# Office hours: why injected charge in a gate oxide builds up logarithmically

**Conventions for all problems.** An oxide of thickness $d$ and permittivity $\varepsilon_{ox}$ lies between SiC at $z=0$ and a gate at $z=d$. The gate is positive, so the SiC injects electrons. $E$ is the magnitude of the oxide field, which points from gate to SiC, and $J$ is the magnitude of the injected current density. Trapped electrons form a laterally uniform sheet at $z=x$, with $0<x<d$, and $Q\ge 0$ is the magnitude of their charge per area. The oxide voltage is held at $V_{ox}=E_0d$, and $Q=0$ at $t=0$.

## Problem 1: the field that the injector sees

Find the field $E_c$ at the SiC interface when the sheet carries charge $Q$.

### Solution

**Student:** Gauss's law gives a field step of $Q/\varepsilon_{ox}$. So the injecting field drops by $Q/\varepsilon_{ox}$, and we are done?

**Lecturer:** The step is the difference between the fields on the two sides of the sheet. How it is shared between the sides follows from the fixed voltage. Call the field on the gate side $E_g$. Field lines that start on the gate end partly on the trapped electrons, so

$$E_g-E_c=\frac{Q}{\varepsilon_{ox}} .$$

The voltage condition is

$$E_c\,x+E_g\,(d-x)=E_0d .$$

**Student:** Inserting $E_g=E_c+Q/\varepsilon_{ox}$ gives $E_cd+Q(d-x)/\varepsilon_{ox}=E_0d$, and hence

$$E_c=E_0-\frac{gQ}{\varepsilon_{ox}},\qquad g=1-\frac{x}{d}.$$

So my answer is the limit $x\to0$.

**Lecturer:** Yes. In the opposite limit, $x\to d$, the sheet sits on the gate and $E_c$ stays at $E_0$. The same trapped charge therefore lowers the field at the SiC interface more strongly the closer it lies to that interface.

## Problem 2: how strongly the current responds

Electrons tunnel through a triangular barrier of height $\phi$, measured from the emitting level to the oxide conduction-band edge at $z=0$. The tunnelling mass is $m$. Take the Fowler–Nordheim law

$$J=AE_c^2\,e^{-B/E_c}$$

with $A$, $\phi$ and $m$ independent of field, a cold emitter and no image-force lowering. Find $B$ and the slope of $\ln J$ at $E_0$.

### Solution

**Student:** The trapped sheet changes the barrier's shape. Why may I still use a triangle?

**Lecturer:** The field is uniform between the interface and the sheet. The electron leaves the barrier at $z_e=\phi/(qE_c)$, where $q$ is the elementary charge. If $z_e\le x$, the whole tunnelling path lies in the field $E_c$, and the barrier along it is a triangle. We take this as a premise and check it in Problem 5.

**Student:** Then the WKB exponent is

$$\frac{B}{E_c}=\frac{2}{\hbar}\int_0^{z_e}\sqrt{2m(\phi-qE_cz)}\;dz .$$

With $s=qE_cz/\phi$ the integral becomes $\sqrt{2m\phi}\,\dfrac{\phi}{qE_c}\displaystyle\int_0^1\sqrt{1-s}\,ds$, and the last factor is $2/3$. So

$$B=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar q}.$$

**Lecturer:** Now the slope. Since $\ln J=\ln A+2\ln E_c-B/E_c$,

$$S\equiv\left.\frac{d\ln J}{dE_c}\right|_{E_0}=\frac{B}{E_0^2}+\frac{2}{E_0}.$$

**Student:** The exponential does the work. Can I drop the $2/E_0$?

**Lecturer:** The ratio of the second term to the first is $2E_0/B$. Keep the term for now, and we will put a number on that ratio in Problem 5.

## Problem 3: the logarithm

A constant fraction $f$ of the injected electrons is trapped at $x$. Trapped electrons stay trapped, and filling does not change $f$. Find $Q(t)$ to first order in the field change inside $\ln J$.

### Solution

**Lecturer:** To first order, $\ln J=\ln J_0+S(E_c-E_0)$, where $J_0=AE_0^2e^{-B/E_0}$ is the initial current density. Use Problem 1 for the field change.

**Student:** It is $-gQ/\varepsilon_{ox}$, so

$$J=J_0\,e^{-Q/Q_0},\qquad Q_0=\frac{\varepsilon_{ox}}{gS}=\frac{\varepsilon_{ox}}{(1-x/d)\left(B/E_0^2+2/E_0\right)} .$$

But why linearise $\ln J$ and not $J$ itself?

**Lecturer:** Linearising $J$ would require $Q\ll Q_0$. Linearising $\ln J$ allows $Q$ to exceed $Q_0$, provided that the quadratic term of $\ln J$ stays small compared with 1. Problem 4 gives that term.

**Student:** Then the trapping rate is $dQ/dt=fJ_0e^{-Q/Q_0}$. I separate the variables:

$$\int_0^{Q}e^{Q'/Q_0}\,dQ'=Q_0\left(e^{Q/Q_0}-1\right)=fJ_0t .$$

Solving for $Q$,

$$\boxed{\,Q(t)=Q_0\ln\!\left(1+\frac{fJ_0t}{Q_0}\right)}$$

I object to calling this self-limiting, though. The logarithm has no upper bound.

**Lecturer:** What is limited is the rate. Differentiate and write $\tau=Q_0/(fJ_0)$:

$$\frac{dQ}{dt}=\frac{fJ_0}{1+t/\tau}.$$

At $t=\tau$ the rate has fallen to half its initial value. For $t\ll\tau$ the charge grows as $fJ_0t$, as if there were no feedback. For $t\gg\tau$ each tenfold increase of time adds $Q_0\ln10$.

**Student:** So a larger $f$ does not change the charge added per decade?

**Lecturer:** Correct, because $f$ does not enter $Q_0$. It shortens $\tau$ and so shifts the curve along the logarithmic time axis.

## Problem 4: what "small field change" means

Find the quadratic term dropped from $\ln J$. Then solve the trapping equation with the full Fowler–Nordheim law, and decide on which side of it the logarithm of Problem 3 lies.

### Solution

**Student:** The second derivative of $\ln J$ is $-2B/E_c^3-2/E_c^2$. Half of it at $E_0$, times the squared field change, is the dropped term. Let me write $b=B/E_0$. Since $S=(b+2)/E_0$, the relative field change is

$$\frac{E_0-E_c}{E_0}=\frac{1}{b+2}\,\frac{Q}{Q_0},$$

and the dropped term is

$$-\frac{b+1}{(b+2)^2}\left(\frac{Q}{Q_0}\right)^2 .$$

**Lecturer:** So the condition is that this term be small in magnitude compared with 1. Its sign also tells you something.

**Student:** The second derivative is negative for every $E_c>0$. Then $\ln J$ is concave and lies below its tangent, so $J<J_0e^{-Q/Q_0}$ for $Q>0$. The full law traps more slowly at equal charge, and the logarithm of Problem 3 is an upper bound for the trapped charge.

**Lecturer:** Good. Now the full solution. From Problem 1, $dE_c/dt=-(g/\varepsilon_{ox})fAE_c^2e^{-B/E_c}$. Try the variable $e^{B/E_c}$.

**Student:** Its derivative is

$$\frac{d}{dt}e^{B/E_c}=-\frac{B}{E_c^2}\,e^{B/E_c}\,\frac{dE_c}{dt}=\frac{gfAB}{\varepsilon_{ox}} .$$

The field cancels, so $e^{B/E_c}$ grows linearly in time!

**Lecturer:** Integrate from $E_0$, divide by $e^{B/E_0}$, and use $Ae^{-B/E_0}=J_0/E_0^2$:

$$e^{B/E_c-B/E_0}=1+\frac{fJ_0t}{Q_B},\qquad Q_B=\frac{\varepsilon_{ox}E_0^2}{gB}.$$

With $L=\ln(1+fJ_0t/Q_B)$ this reads $B/E_c=b+L$, or $E_c=E_0/(1+L/b)$. Insert it into $Q=(\varepsilon_{ox}/g)(E_0-E_c)$ and use $\varepsilon_{ox}E_0/g=bQ_B$:

$$Q_F(t)=\frac{Q_B\,L}{1+L/b}.$$

**Student:** That contains $Q_B$ where the earlier result has $Q_0$. Do they disagree even at short times?

**Lecturer:** Expand both in $t$. The full law gives

$$Q_F=fJ_0t-\left(\frac12+\frac1b\right)\frac{(fJ_0t)^2}{Q_B}+\dots$$

Because $Q_B=Q_0(1+2/b)$, the quadratic term equals $-(fJ_0t)^2/(2Q_0)$. That is also the quadratic term of the logarithm in Problem 3. The two solutions agree through second order in time.

## Problem 5: a 50 nm oxide on n-type 4H-SiC

A model of SiO₂ on n-type 4H-SiC has $d$ = 50 nm and $E_0$ = 9 MV/cm. The assumed parameters are:

| Parameter | Assumed value |
|---|---|
| relative permittivity of the oxide | 3.9 |
| barrier height $\phi$ | 2.7 eV |
| tunnelling mass $m$, in free-electron masses | 0.42 |
| prefactor $A$ | 10⁻⁶ A/V² |
| trap distance $x$ | 10 nm |
| trapped fraction $f$ | 10⁻⁵ |

Find $Q_0$ and $\tau$, then the trapped electron density after 0.3 s, 3 s and 30 s. Compare with the full law, and find the flat-band voltage shift after 3 s.

### Solution

**Student:** I start with the tunnelling constants. $B$ is 196 MV/cm, so $b$ is 21.8. The initial current density is $J_0$ = 0.0270 A/cm².

**Lecturer:** Now you can settle your question about $2/E_0$.

**Student:** Dropping it replaces $Q_0$ by $Q_B$, which is larger by the fraction $2/b$, or 9.2 %. I keep it. Then

- $Q_0$ = 1.63 × 10⁻⁷ C/cm², or 1.02 × 10¹² electrons per cm²;
- $\tau=Q_0/(fJ_0)$ = 0.604 s.

The densities $Q/q$ follow from the boxed result and $Q_F/q$ from Problem 4:

| Time (s) | $Q/q$, logarithm (cm⁻²) | $Q_F/q$, full law (cm⁻²) | Excess of logarithm (%) |
|---|---|---|---|
| 0.3 | 4.10 × 10¹¹ | 4.09 × 10¹¹ | 0.20 |
| 3 | 1.82 × 10¹² | 1.77 × 10¹² | 3.0 |
| 30 | 3.99 × 10¹² | 3.63 × 10¹² | 10 |

The logarithm lies above the full law in each row, as the concavity argument requires.

The two curves nearly coincide up to $\tau$ and then separate, the logarithm approaching a straight line while the full law bends below it. They show the trapped electron density against time on a logarithmic axis, for $E_0$ = 9 MV/cm, $d$ = 50 nm and the assumed parameters of the model.

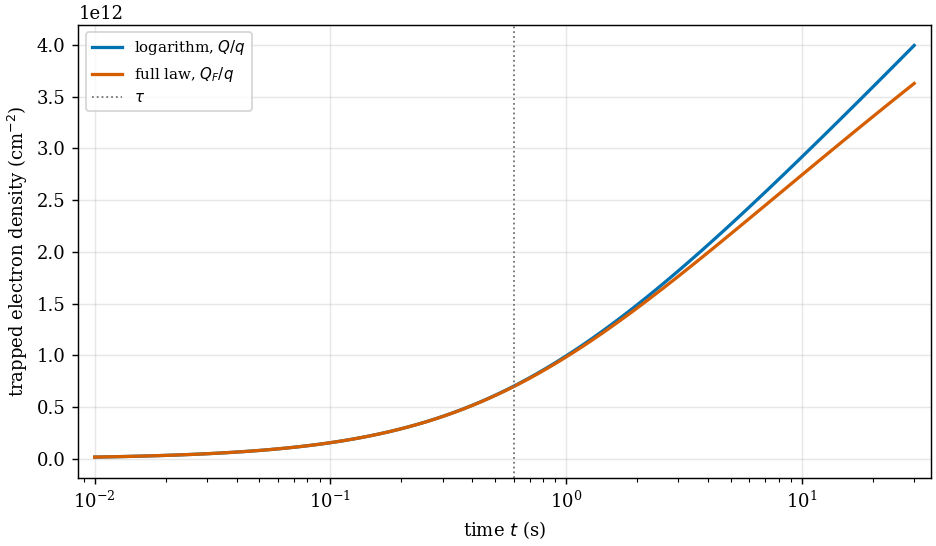

**Lecturer:** Relate the excess to the field change.

**Student:** At 3 s the logarithm lowers the injecting field by 7.5 %, and the dropped term of $\ln J$ has magnitude 0.13. At 30 s the values are 16 % and 0.62. So the last row is where I should prefer the full law. But does the triangular barrier survive that long?

**Lecturer:** Check the exit point where the field is lowest. With the logarithm's field at 30 s, $z_e$ is 3.59 nm, which is less than $x$ = 10 nm. The full law leaves a higher field and hence a shorter path. The premise holds for the whole table.

**Student:** And the flat-band shift? I would expect it to depend on the trap position.

**Lecturer:** Keep all other charges unchanged. To restore the same field at the SiC interface, the oxide voltage must rise by the extra drop between sheet and gate:

$$\Delta V_{FB}=\frac{Q(d-x)}{\varepsilon_{ox}} .$$

Now insert $Q(t)$ and $d-x=gd$.

**Student:** The factor $g$ cancels against the one in $Q_0$:

$$\Delta V_{FB}(t)=V_0\ln\!\left(1+\frac{t}{\tau}\right),\qquad V_0=\frac{d}{B/E_0^2+2/E_0}.$$

So the voltage scale does not contain $x$ at all. But $\tau$ does, through $Q_0$.

**Lecturer:** Right. At fixed $f$, a sheet farther from the SiC has a larger $Q_0$ and a longer $\tau$, with the same $V_0$. Put in the numbers.

**Student:** $V_0$ is 1.89 V. After 3 s the logarithm gives a positive flat-band shift of 3.37 V, and the full law gives 3.28 V. Without feedback the trapped charge would have been $fJ_0t$, and the shift would have been 9.38 V.

**Lecturer:** The difference between the last value and the first two is the self-limitation: the trapped electrons lower the field that injects their successors. These values belong to the model with its assumed parameters.